## Appendix: End stress of a bipolar-written Au-doped Pt line

### The question

A spin-orbit write line of Au-doped Pt has one end that atoms cannot cross. Ones are written with one current polarity and zeros with the other, and the data contain more ones than zeros. How does the electromigration stress at the blocked end respond when one condition is changed and the others are held? Five changes are considered:

1. The data cycle is shortened to a quarter, with the same share of ones.
2. The share of ones is lowered towards one half.
3. The shares of ones and zeros are exchanged.
4. The write current density is raised at fixed line temperature.
5. The line temperature is raised at fixed driving force.

### Model and conventions

The line occupies $x\ge 0$, with the blocked end at $x=0$, and is treated as half-infinite, uniform and stress-free at $t=0$. The alloy is described by one effective diffusing species. The hydrostatic stress $\sigma$ is positive in tension. A force $F$ on an atom is positive when it points away from the end. With atomic concentration $C$, atomic diffusivity $D_a$ and atomic volume $\Omega$, the atomic flux is

$$J=\frac{D_aC}{k_BT}\left(\Omega\frac{\partial\sigma}{\partial x}+F\right).$$

Conservation of atoms, $\partial C/\partial t=-\partial J/\partial x$, is combined with the elastic relation $dC/C=-d\sigma/B$, where $B$ is an effective modulus. With $C$ held constant in the prefactors and $F$ uniform along the line,

$$\frac{\partial\sigma}{\partial t}=D\frac{\partial^2\sigma}{\partial x^2},\qquad D=\frac{D_aB\Omega}{k_BT},\qquad \left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=-G(t),\qquad G=\frac{F}{\Omega}.$$

The last condition is $J=0$ at the blocked end. $D$ is the stress diffusivity and $G$ the driving stress gradient.

The data pattern repeats with period $T_c$. Each cycle holds one block of ones, which fills a share $p$ of the period, and one block of zeros. Within a block the write pulses are replaced by their time average. The model assumes that ones give $G=+G_p$ and zeros give $G=-G_p$, so that ones drive atoms away from the end. Time starts in the middle of a block of ones. The Fourier series of this drive has the mean $G_m$ and the fundamental amplitude $G_0$ at $\omega=2\pi/T_c$:

$$G_m=(2p-1)G_p,\qquad G_0=\frac{4G_p}{\pi}\sin(\pi p).$$

### The result

The function

$$K(x,s)=\sqrt{\frac{D}{\pi s}}\;e^{-x^2/(4Ds)}$$

satisfies the diffusion equation in $x$ and $s$. Its slope obeys

$$-\int_0^{t}\frac{\partial K}{\partial x}\,ds=\operatorname{erfc}\frac{x}{2\sqrt{Dt}},$$

which tends to 1 as $x\to0$ for every $t>0$. The slope therefore acts at the end as a unit impulse at $s=0$, and $\sigma(x,t)=\int_0^tG(t-s)K(x,s)\,ds$ meets the boundary condition for each continuous component of the drive. At the end,

$$\sigma(0,t)=\sqrt{\frac D\pi}\int_0^t\frac{G(t-s)}{\sqrt s}\,ds .$$

**Mean part.** For $G=G_m$ the integral gives the drift

$$\sigma_m(t)=2G_m\sqrt{\frac{Dt}{\pi}} .$$

**Alternating part.** For $G=G_0\cos\omega t$ the integral is extended to infinity and the tail subtracted. With $\int_0^\infty e^{-i\omega s}s^{-1/2}ds=\sqrt{\pi/\omega}\,e^{-i\pi/4}$, the extended integral gives

$$\sigma_0(t)=G_0\sqrt{\frac D\omega}\,\cos\!\left(\omega t-\frac\pi4\right).$$

One integration by parts bounds the tail integral by $1/(\omega\sqrt t)$. The subtracted transient is thus at most a fraction $1/\sqrt{\pi\omega t}$ of the amplitude $G_0\sqrt{D/\omega}$, and it dies out with time.

Because the equations are linear, the two parts add. The higher harmonics of the pattern add in the same way, each with its own amplitude and frequency. Below, "ripple" means the amplitude $A=G_0\sqrt{D/\omega}$ of the fundamental. In terms of the block pattern,

$$\sigma_m=2(2p-1)G_p\sqrt{\frac{Dt}{\pi}},\qquad A=\frac{4G_p}{\pi}\sin(\pi p)\sqrt{\frac{D}{\omega}} .$$

The drift reaches a chosen magnitude $\sigma_*$ at

$$t_*=\frac{\pi\sigma_*^2}{4DG_m^2}.$$

### Prediction by reasoning

**1. Shorter cycle.** The drift contains no frequency, so it stays the same. The ripple varies as $\omega^{-1/2}$. A fourfold frequency halves it.

**2. Fewer ones.** The drift follows the excess $2p-1$. Lowering $p$ from 0.60 to 0.55 halves this excess, so the drift halves and $t_*$ becomes four times as long. The ripple moves the other way: $\sin(\pi p)$ rises as $p$ approaches one half.

**3. Exchanged shares.** Replacing $p$ by $1-p$ reverses $2p-1$ and preserves $\sin(\pi p)$. The drift changes from tension to compression with the same magnitude, and the ripple is unchanged.

**4. Larger current density.** At fixed temperature the force is taken as proportional to current density. Both $G_m$ and $G_0$ then grow by the current factor $g$, and so do drift and ripple. The time $t_*$ is divided by $g^2$.

**5. Hotter line.** Both stresses vary as $\sqrt D$, so they grow by a common factor. For $D_a\propto e^{-E_a/(k_BT)}$ with $B$ and $\Omega$ fixed, a change from $T_0$ to $T_1$ gives

$$\frac{D(T_1)}{D(T_0)}=\frac{T_0}{T_1}\exp\!\left[\frac{E_a}{k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right].$$

Since $d\ln D/dT=(E_a/k_BT-1)/T$, $D$ rises with temperature as long as $E_a>k_BT$. The time $t_*$ falls as $1/D$.

### Prediction by calculation

The reference case has $T_c=$ 100 s, $p=$ 0.60, a line temperature of 400 K and an elapsed time of 10⁵ s. The assumed model parameters are $G_p=$ 0.1 MPa/nm, $D=$ 10⁻¹⁶ m²/s at the reference temperature, and $E_a=$ 1.0 eV. They give $G_m=$ 0.0200 MPa/nm and $G_0=$ 0.121 MPa/nm. The transient bound is a fraction 0.0071 of the ripple.

The changed values are $T_c=$ 25 s in case 1, $p=$ 0.55 in case 2, $p=$ 0.40 in case 3, $g=$ 1.2 in case 4 and a temperature of 420 K in case 5. Each row starts again from the reference case. The last column is the ratio of $t_*$ to its reference value at the same $\sigma_*$.

| Case | Drift $\sigma_m$ (MPa) | Ripple $A$ (MPa) | Ratio of $t_*$ |
|---|---:|---:|---:|
| Reference | 71.4 | 4.83 | 1 |
| 1. Shorter cycle | 71.4 | 2.42 | 1 |
| 2. Fewer ones | 35.7 | 5.02 | 4 |
| 3. Exchanged shares | −71.4 | 4.83 | 1 |
| 4. Larger current density | 85.6 | 5.80 | 0.694 |
| 5. Hotter line | 139 | 9.41 | 0.264 |

In case 2 the ripple grows by the factor 1.039 while the drift halves. In case 5 the diffusivity grows by the factor 3.79, and both stresses by its square root, 1.95.

The table separates two kinds of control. Cycling the same data faster reduces the ripple and leaves the drift and $t_*$ untouched. Balancing the ones and zeros removes the drift: at $p=1/2$ the mean gradient vanishes, while the fundamental ripple takes its largest value with respect to $p$, $(4G_p/\pi)\sqrt{D/\omega}$.

The stress at the blocked end, separated into the drift $\sigma_m$ and the ripple amplitude $A$, is plotted against the share of ones $p$, with $G_p=$ 0.1 MPa/nm and $D=$ 10⁻¹⁶ m²/s held fixed. The drift is taken at $t=$ 1000 s, earlier than in the table, so that it is comparable in size to the ripple. It changes sign at $p=1/2$, where the ripple is largest for both cycle times, while shortening the cycle from 100 s to 25 s halves the ripple at every $p$.

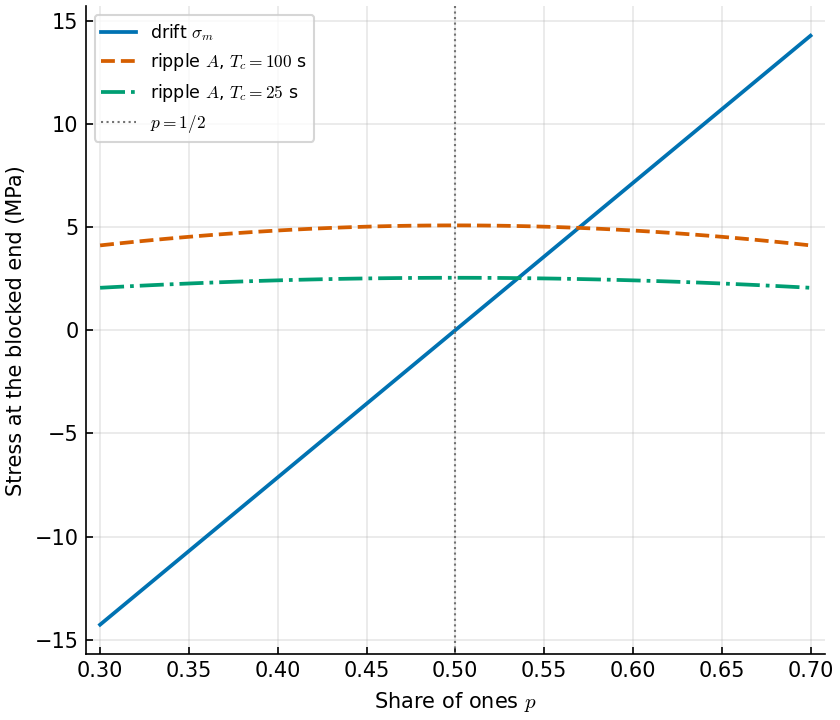

